# Appendix: The uniform-field assumption in the apparent barrier of polysilicon oxide

## A.1 The result and its premises

A conducting spherical asperity of radius $r$ on polysilicon is covered by a concentric, charge-free oxide of thickness $X$. The outer surface of the oxide is an equipotential, and the voltage across the oxide is $V>0$. Fields are given as magnitudes, $q>0$ is the elementary charge, and the asperity is the negative electrode, so that it emits electrons. The barrier $\phi$ is an energy, measured from the emitting level to the oxide conduction band at the interface.

By Gauss's law the field at depth $s$ in the oxide is $E_i r^2/(r+s)^2$. Setting its integral from $s=0$ to $s=X$ equal to $V$ gives the inner field

$$E_i = F\,\frac{V}{X},\qquad F = 1+\frac{X}{r}.$$

Emission from such sites is taken to dominate the current, with an emitting area independent of voltage. The Fowler–Nordheim law for a planar barrier, evaluated at the inner field, reads

$$J = C E_i^2\,e^{-B/E_i},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q},$$

where $m$ is the tunnelling mass and $C$ is constant. A planar analysis plots $\ln[J/(V/X)^2]$ against $y=X/V$. The slope has magnitude $B/F$. Reading it as $4\sqrt{2m}\,\phi_{\rm app}^{3/2}/(3\hbar q)$ with the same $m$ gives

$$\phi_{\rm app}=\frac{\phi}{F^{2/3}}.$$

## A.2 Where the assumption enters

The expression for $B$ belongs to a triangular barrier, $U(s)=\phi-qE_is$. Its use here assumes that the field keeps its inner value $E_i$ along the whole tunnelling path. The electrostatics that produced $F$ gives instead

$$U(s)=\phi-\frac{qE_i s}{1+s/r}.$$

The strength of the curvature is measured by

$$\varepsilon=\frac{\phi}{qE_i r}=\frac{\phi}{qV}\,\frac{X}{r+X},$$

the ratio of the triangular tunnelling distance $d=\phi/(qE_i)$ to the asperity radius. The electron leaves the barrier at $s_1=d/(1-\varepsilon)$, where the field has dropped to $(1-\varepsilon)^2E_i$. The exit lies inside the oxide when $qV>\phi$, a condition that also ensures $\varepsilon<1$.

## A.3 The first correction

The assumption is now dropped in the tunnelling exponent. The prefactor $CE_i^2$ is retained as a premise, the motion is radial, and the image force is left out of the model. The WKB transmission is $e^{-S}$ with

$$S=\frac{2}{\hbar}\int_0^{s_1}\sqrt{2m\,U(s)}\,ds=\frac{B}{E_i}\,\frac32\,G(\varepsilon).$$

With $s=td$,

$$G(\varepsilon)=\int_0^{1/(1-\varepsilon)}\sqrt{1-\frac{t}{1+\varepsilon t}}\;dt .$$

Let $w$ be the square root in the integrand. Then $t=(1-w^2)/[1-\varepsilon(1-w^2)]$. Integration by parts has no boundary term, since $t=0$ at one end and $w=0$ at the other. Hence

$$G(\varepsilon)=\int_0^1\frac{1-w^2}{1-\varepsilon(1-w^2)}\,dw=\frac23+\frac{8}{15}\,\varepsilon+O(\varepsilon^2),$$

and the exponent becomes

$$S=\frac{B}{E_i}\left[1+\frac45\,\varepsilon+O(\varepsilon^2)\right].$$

The slope needs one more step, because $\varepsilon$ is itself proportional to $y$. The correction to $S$ therefore grows as $y^2$, and differentiation doubles its coefficient:

$$\frac{dS}{dy}=\frac{B}{F}\,\sigma(\varepsilon),\qquad \sigma=1+\frac85\,\varepsilon+O(\varepsilon^2).$$

The apparent barrier from the local slope is thus

$$\boxed{\;\phi_{\rm app}=\frac{\phi}{F^{2/3}}\,\sigma^{2/3}=\frac{\phi}{F^{2/3}}\left[1+\frac{16}{15}\,\varepsilon+O(\varepsilon^2)\right]\;}$$

The integral for $G$ can also be done in closed form. With $h=\arcsin\sqrt{\varepsilon}\,/\sqrt{\varepsilon(1-\varepsilon)}$,

$$G=\frac{h-1}{\varepsilon},\qquad \sigma=\frac32\,\frac{d(\varepsilon G)}{d\varepsilon}=\frac{3\,[1-(1-2\varepsilon)h]}{4\varepsilon(1-\varepsilon)}.$$

Expanding the integrand of $G$ as a geometric series gives positive coefficients at every order. Truncating $\sigma$ after the linear term therefore underestimates the apparent barrier.

## A.4 The correction has the same order as the effect

For a weakly curved asperity, $X/r\ll1$, both $F-1$ and $\varepsilon$ are linear in $X/r$. At fixed $V$ and $X$,

$$\frac{\phi_{\rm app}}{\phi}=1-\frac23\,\frac{X}{r}\left(1-\frac{8\phi}{5qV}\right)+O\!\left(\frac{X^2}{r^2}\right).$$

The uniform-field result keeps the 1 in the bracket and loses the second term. Making the asperity blunter does not remove this discrepancy: the lowering and its correction shrink together, and their ratio depends on $\phi/(qV)$. To this order the lowering vanishes at $qV=8\phi/5$. For $\phi<qV<8\phi/5$ the apparent barrier lies above $\phi$.

The exponent behaves differently. Relative to its planar value $BX/V$ it is

$$\frac{S}{BX/V}=1-\frac{X}{r}\left(1-\frac{4\phi}{5qV}\right)+O\!\left(\frac{X^2}{r^2}\right),$$

and this bracket is positive throughout $qV>\phi$. A weakly curved asperity can therefore reduce the tunnelling exponent while the slope analysis shows no lowering of the barrier.

## A.5 Size for a 10 nm oxide

The model system is an oxide of thickness 10 nm on fine-grain polysilicon, with an assumed asperity radius of 20 nm, an assumed barrier of 3 eV and an assumed tunnelling mass of 0.5 electron masses. The enhancement factor is $F=$ 1.50. At 6 V the inner field is 0.900 V/nm and $\varepsilon=$ 0.167. The field at the barrier exit is 0.694 of its inner value.

The table gives the apparent barrier from the local slope at three voltages. The last column uses the closed form of $\sigma$.

| $V$ (V) | $\varepsilon$ | Uniform field (eV) | With linear term in $\sigma$ (eV) | Full $\sigma$ (eV) |
|---|---|---|---|---|
| 5 | 0.200 | 2.29 | 2.75 | 2.90 |
| 6 | 0.167 | 2.29 | 2.68 | 2.78 |
| 7 | 0.143 | 2.29 | 2.63 | 2.70 |

At 6 V the linear term raises the apparent barrier by 0.391 eV, and the full curved barrier raises it by 0.490 eV. The uniform-field formula predicts a lowering of 0.711 eV below $\phi$; the full calculation leaves 0.220 eV, less than half as much. In the weak-curvature expansion the lowering would vanish at 4.80 V.

The exponent at 6 V is 41.8 for a planar oxide, 27.9 for the asperity with a uniform field, and 32.2 with the full curved barrier. The linear correction $\tfrac45\varepsilon B/E_i$ alone multiplies the emitted current by 0.0243.

The consequence for interpretation is an error in the inferred geometry. Inverting $\phi_{\rm app}=\phi/F^{2/3}$ with the full apparent barrier at 6 V returns $F=$ 1.12 instead of 1.50, and hence an asperity radius of 82.4 nm instead of 20 nm. Within this model, a slope analysis that assumes a uniform field makes the asperity appear blunter than it is.

The apparent barrier with the full $\sigma$ lies above the uniform-field value at every radius shown, and both rise towards $\phi$ as the asperity becomes blunter. The curves give $\phi_{\rm app}$ against $r$ at $V=$ 6 V, with $X=$ 10 nm and $\phi=$ 3 eV held fixed. The horizontal line marks the full value for $r=$ 20 nm; it meets the uniform-field curve only at 82.4 nm, the radius that the slope analysis infers.

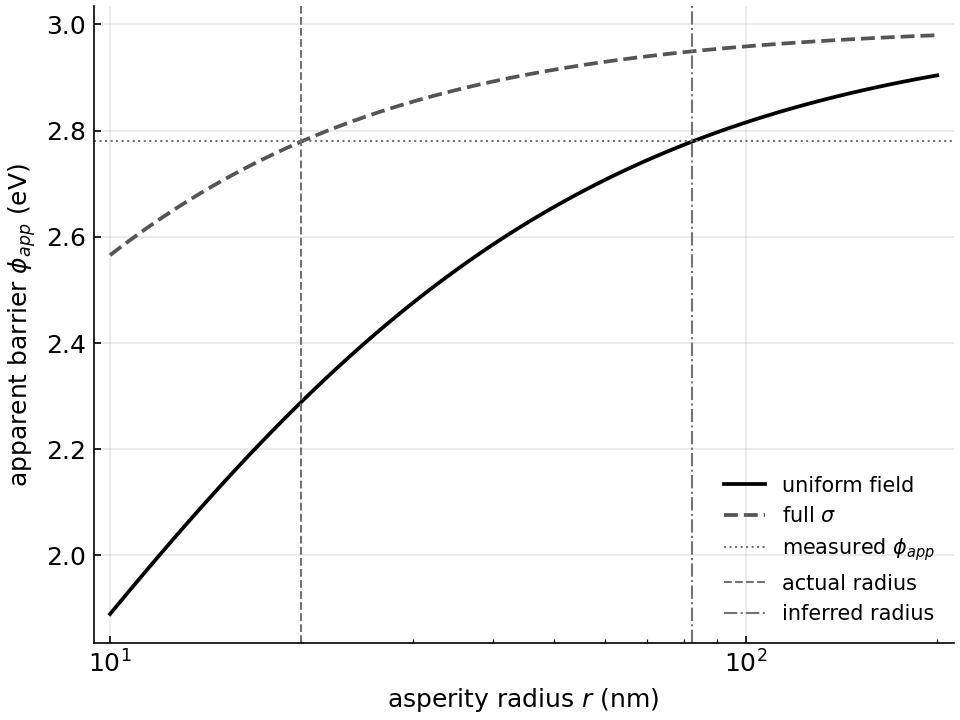

